CURRENT LOSS AT A SMALL OXIDE PRECIPITATE BELOW A SCHOTTKY CONTACT

Problem

A Schottky contact covers n-type Czochralski silicon at 300 K. A focused electron beam generates electron-hole pairs below the contact, and the contact collects the holes. An oxide precipitate lies on the beam axis, deeper than the point of generation. Holes recombine at its surface and are lost to the induced current.

Data of the specimen and the beam:

• donor density N = 10¹⁵ cm⁻³
• depth of the precipitate centre below the metal: X_d = 7 µm
• depth of the generation point below the metal: X_s = 3 µm
• precipitate radius a = 0.2 µm
• pair generation rate G = 10¹¹ s⁻¹
• static dielectric constant of silicon ε_r = 11.7 (300 K; compiled value, Ioffe Institute)

Assumed parameters of the model:

• band bending V_b = 0.6 V
• hole diffusion coefficient D = 10 cm²/s
• hole diffusion length L = 50 µm
• surface recombination velocity of the precipitate S = 2 × 10⁵ cm/s

Find:

1. the depths of the precipitate and of the generation point below the depletion edge;
2. the recombination strength g of the precipitate, and its ratio to the limit for S → ∞;
3. the current loss ΔI and the contrast C = ΔI/I₀, where I₀ is the current without the precipitate;
4. the value of S for a second precipitate of the same radius and position, whose contrast reads 1.5 %.

Premises and conventions

The coordinate z is measured from the depletion edge into the neutral silicon, which fills z > 0. The excess hole density is n, and n₀ is its value without the precipitate. The elementary charge q is positive, and currents are counted as positive magnitudes.

Transport in the neutral region is linear diffusion with constant D and lifetime τ = L²/D. Every hole that reaches z = 0 is collected, so n = 0 there. Generation is a point source. The precipitate is a sphere that holes do not enter, without a space charge of its own, and its surface obeys D ∂n/∂r = S n at r = a, with r measured from its centre. The radius a is small against L, against the depth d of the centre below the depletion edge, and against the distance R between centre and source.

Result

The precipitate lowers the current by

ΔI = q g n₀(r_d) f(r_d),
g = 4πa²S/(1 + Sa/D).

Here r_d is the position of its centre, and f is the probability that a hole set free at a given point is collected in the defect-free material. For a planar depletion edge f = exp(−z/L). With growing S the strength g rises towards 4πDa.

For a source at depth h on the same axis, with R = d − h and R′ = d + h, the contrast is

C = gK/(4πD),
K = [exp(−R/L)/R − exp(−R′/L)/R′] exp(−(d − h)/L).

For the stated data, ΔI = 0.104 nA and C = 0.674 %.

Proof

Step 1. Recombination strength.
In the range a ≤ r ≪ L, d, R volume recombination is neglected, and the density obeys Laplace's equation to leading order. The spherically symmetric solution that approaches n₀(r_d) away from the sphere is

n = n₀(r_d)(1 − B/r).

The boundary condition at r = a gives

DB/a² = S(1 − B/a), so B = Sa²/(D + Sa).

The number of holes that enter the surface per unit time is

Q = 4πr²D ∂n/∂r = 4πDB n₀(r_d) = g n₀(r_d),

which yields the stated g. Its reciprocal separates into two terms:

1/g = 1/(4πa²S) + 1/(4πDa).

The first term belongs to recombination at the surface, the second to diffusion towards it. For S → ∞ the first vanishes and g = 4πDa remains.

Step 2. Collection probability.
Let v be the density due to a point source of strength P at r₁, with v = 0 at z = 0:

D∇²v − v/τ = −P δ(r − r₁).

Let f satisfy D∇²f = f/τ, with f = 1 at z = 0 and f → 0 for z → ∞. These conditions give f = exp(−z/L). Green's identity over the half-space reads

∫(f∇²v − v∇²f) dV = −∫(f ∂v/∂z − v ∂f/∂z) dA,

where the right side is taken at z = 0 and its minus sign comes from the outward normal −z. The left side equals −P f(r₁)/D. On the right v = 0 and f = 1, so

D∫(∂v/∂z) dA = P f(r₁).

This is the number of holes collected per unit time, and f is therefore the collection probability. For the beam alone, I₀ = qG exp(−h/L).

Step 3. Current loss.
The difference u = n₀ − n vanishes at z = 0 and obeys D∇²u = u/τ outside the sphere. To leading order in a it is the field of a point source of strength Q at r_d. Step 2 with P = Q gives the current carried by u, which is the loss:

ΔI = qQ f(r_d) = q g n₀(r_d) f(r_d).

Step 4. Density at the precipitate.
A point source in unbounded material produces G exp(−r/L)/(4πDr), with r now the distance from that source. An image source of opposite sign at z = −h makes the density vanish at z = 0. On the axis at depth d,

n₀(r_d) = (G/(4πD)) [exp(−R/L)/R − exp(−R′/L)/R′].

Multiplication by q g exp(−d/L) and division by I₀ = qG exp(−h/L) gives C = gK/(4πD). The generation rate cancels. ∎

Solution with numbers

1. Depths below the depletion edge

In the depletion approximation the charge density is qN between the metal and the depth W, and zero beyond. The field magnitude at depth x is qN(W − x)/(ε_r ε₀). Its integral from 0 to W is the band bending, V_b = qNW²/(2ε_r ε₀), so

W = √(2ε_r ε₀V_b/(qN)) = 0.881 µm.

Hence

d = X_d − W = 6.12 µm,
h = X_s − W = 2.12 µm,
R = 4 µm,
R′ = 8.24 µm.

The radius a is less than a tenth of each of L, d and R.

2. Recombination strength

The dimensionless ratio that governs saturation is

Sa/D = (2 × 10⁵ cm/s)(2.00 × 10⁻⁵ cm)/(10 cm²/s) = 0.400.

The two strengths are

g = 4πa²S/(1 + Sa/D) = 7.18 × 10⁻⁴ cm³/s,
4πDa = 0.00251 cm³/s.

Their ratio is (Sa/D)/(1 + Sa/D) = 0.286.

3. Current loss and contrast

The defect-free density at the precipitate is

n₀(r_d) = 1.02 × 10¹² cm⁻³,

which is less than a hundredth of the donor density. The precipitate removes

Q = g n₀(r_d) = (7.18 × 10⁻⁴ cm³/s)(1.02 × 10¹² cm⁻³) = 7.30 × 10⁸ s⁻¹.

With f(r_d) = exp(−d/L) = 0.885, the currents are

ΔI = qQ f(r_d) = 0.104 nA,
I₀ = qG exp(−h/L) = 15.4 nA.

The contrast is C = ΔI/I₀ = 0.674 %.

The geometric factor is K = 1180 cm⁻¹. For S → ∞ at the same radius and position the contrast becomes

C_sat = aK = 2.36 %.

4. Recombination velocity from a contrast reading

Since C = C_sat (Sa/D)/(1 + Sa/D), the inversion is

S = (D/a) C/(C_sat − C).

The reading of 1.5 % lies below C_sat and gives

S = 8.72 × 10⁵ cm/s.

Differentiation at fixed a, D and K gives

dS/S = [C_sat/(C_sat − C)] dC/C = (1 + Sa/D) dC/C.

A small relative error of the reading is thus multiplied by 2.74 in S. The factor grows without bound as C approaches C_sat: near saturation the contrast determines a, and S drops out.

Precipitates of radius 0.1, 0.2 and 0.3 µm are compared in the plot of the leading-order contrast C against S, with d = 6.12 µm, h = 2.12 µm, D = 10 cm²/s and L = 50 µm held fixed. Each curve levels off at large S, and the plateau is higher for the larger radius. The reading of 1.5 % is out of reach for the smallest precipitate, while the two larger ones attain it at different values of S.

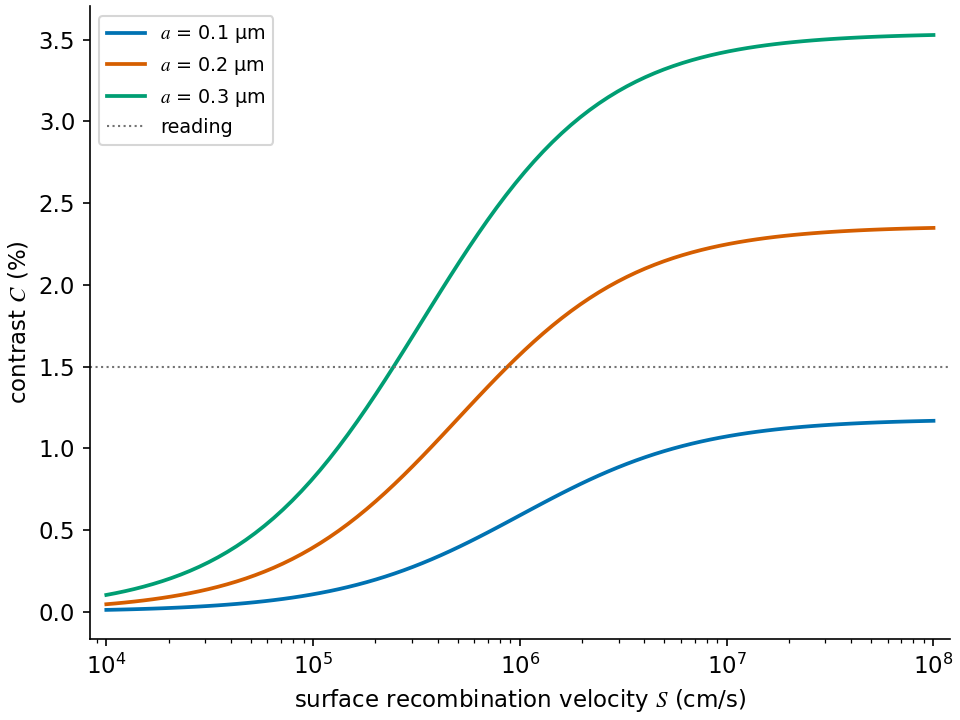

First correction in the radius

The field of the precipitate itself shifts the density in which it sits. Near the sphere exp(−r/L)/r = 1/r − 1/L + …, and the image of the precipitate lies at the distance 2d. The density that replaces n₀(r_d) in Step 1 is therefore

n₀(r_d) + Qβ/(4πD), with β = 1/L + exp(−2d/L)/(2d).

Inserting it into Q = g × (density) and solving for Q gives

Q = g n₀(r_d)/[1 − gβ/(4πD)].

For the first precipitate this raises Q, ΔI and C by 0.482 % of their values. In the limit S → ∞ the rise is 1.71 %.

The corrected contrast is C = K/(4πD/g − β). With 4πD/g = 1/a + D/(a²S) it inverts to

S = (D/a²)/(K/C + β − 1/a).

For the second precipitate this gives S = 8.47 × 10⁵ cm/s in place of 8.72 × 10⁵ cm/s.

Answers

1. d = 6.12 µm and h = 2.12 µm.
2. g = 7.18 × 10⁻⁴ cm³/s, which is 28.6 % of the limit 4πDa.
3. ΔI = 0.104 nA and C = 0.674 %.
4. S = 8.72 × 10⁵ cm/s from the leading formula, and 8.47 × 10⁵ cm/s with the first correction in the radius.

The values in 2 to 4 are those of the model with the assumed V_b, D and L; those in 2 and 3 also rest on the assumed S.